# An electron at the end of a chain

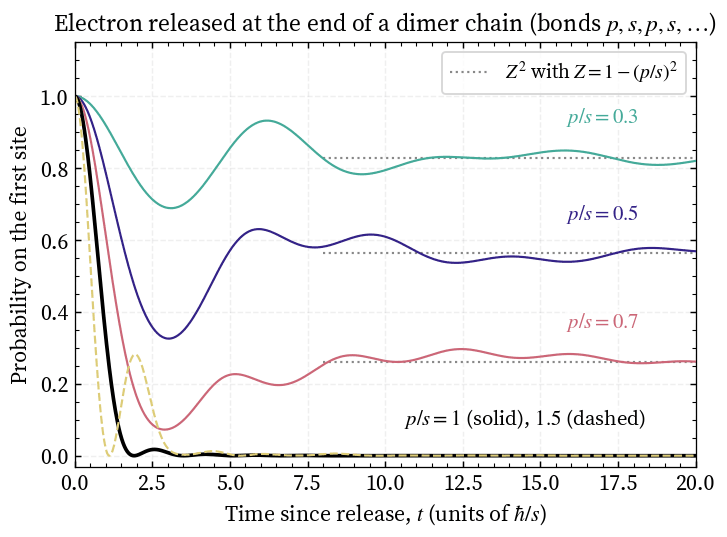

**Examiner:** One electron is placed on the end site of a half-infinite chain. All sites have equal energy, and electron interactions are left out. The first bond has strength $p$, the next $s$, and so on in turn. Follow the electron along the teal curve.

**Student:** It starts to leave, and the probability dips near $t=3$. Then most of it comes back, with a peak near 6.2.

**Examiner:** What sets that time?

**Student:** An energy difference. The electron starts as a mixture of a state bound to the end, at energy zero, and band states around $\pm s$. The two parts interfere with a period of about 6.2, so the difference is $2\pi/6.2\approx1.0$, in units of $s$. The bands run from $0.7s$ to $1.3s$, so their contributions drift out of step and the swings fade.

**Examiner:** Why is there a bound state at all?

**Student:** At zero energy, the amplitudes arriving at site 2 from its two neighbours must cancel: $p\psi_1+s\psi_3=0$. So each odd site carries $-p/s$ times the amplitude of the previous odd site, and the even sites are empty. For $p<s$ the pattern dies away into the chain. Its share on the first site is $Z=1-(p/s)^2$.

**Examiner:** Now take the dark blue curve. Where will the electron be found after a long wait?

**Student:** Here $Z=1-0.25=0.75$. The bound state keeps that share, so the first site holds the electron with probability 0.75.

**Examiner:** Read the level around which the dark blue curve settles at the right.

**Student:** It is clearly lower. But its square root is close to 0.75. So $Z$ enters twice: once as the chance that the released electron is caught in the bound state, and again as the chance that a caught electron is found on site 1.

**Examiner:** Then account for the whole electron.

**Student:** One quarter has escaped along the chain, which has no far end to send it back. Three quarters stay bound. The part of those three quarters that lies above the dotted line is still near the end, on sites 3, 5 and beyond. A detector on site 1 alone would count it as lost.

**Examiner:** The yellow dashed curve also comes back, near $t=2$. Is that electron caught?

**Student:** No. Follow it past $t=5$: almost nothing remains. With $p=1.5s$, the strong first bond swings the electron to site 2 and back, while the weaker next bond lets it leak away. The zero-energy pattern would now grow by a factor of 1.5 from one odd site to the next, so it can't be a bound state.

**Examiner:** So which bonds would you weaken to hold an electron at the end?

**Student:** The first, the third, the fifth and so on: every $p$ bond, until $p$ is below $s$. Then the pattern shrinks at each step into the chain. At $p=s$, the black curve, it no longer decays, and the electron leaves.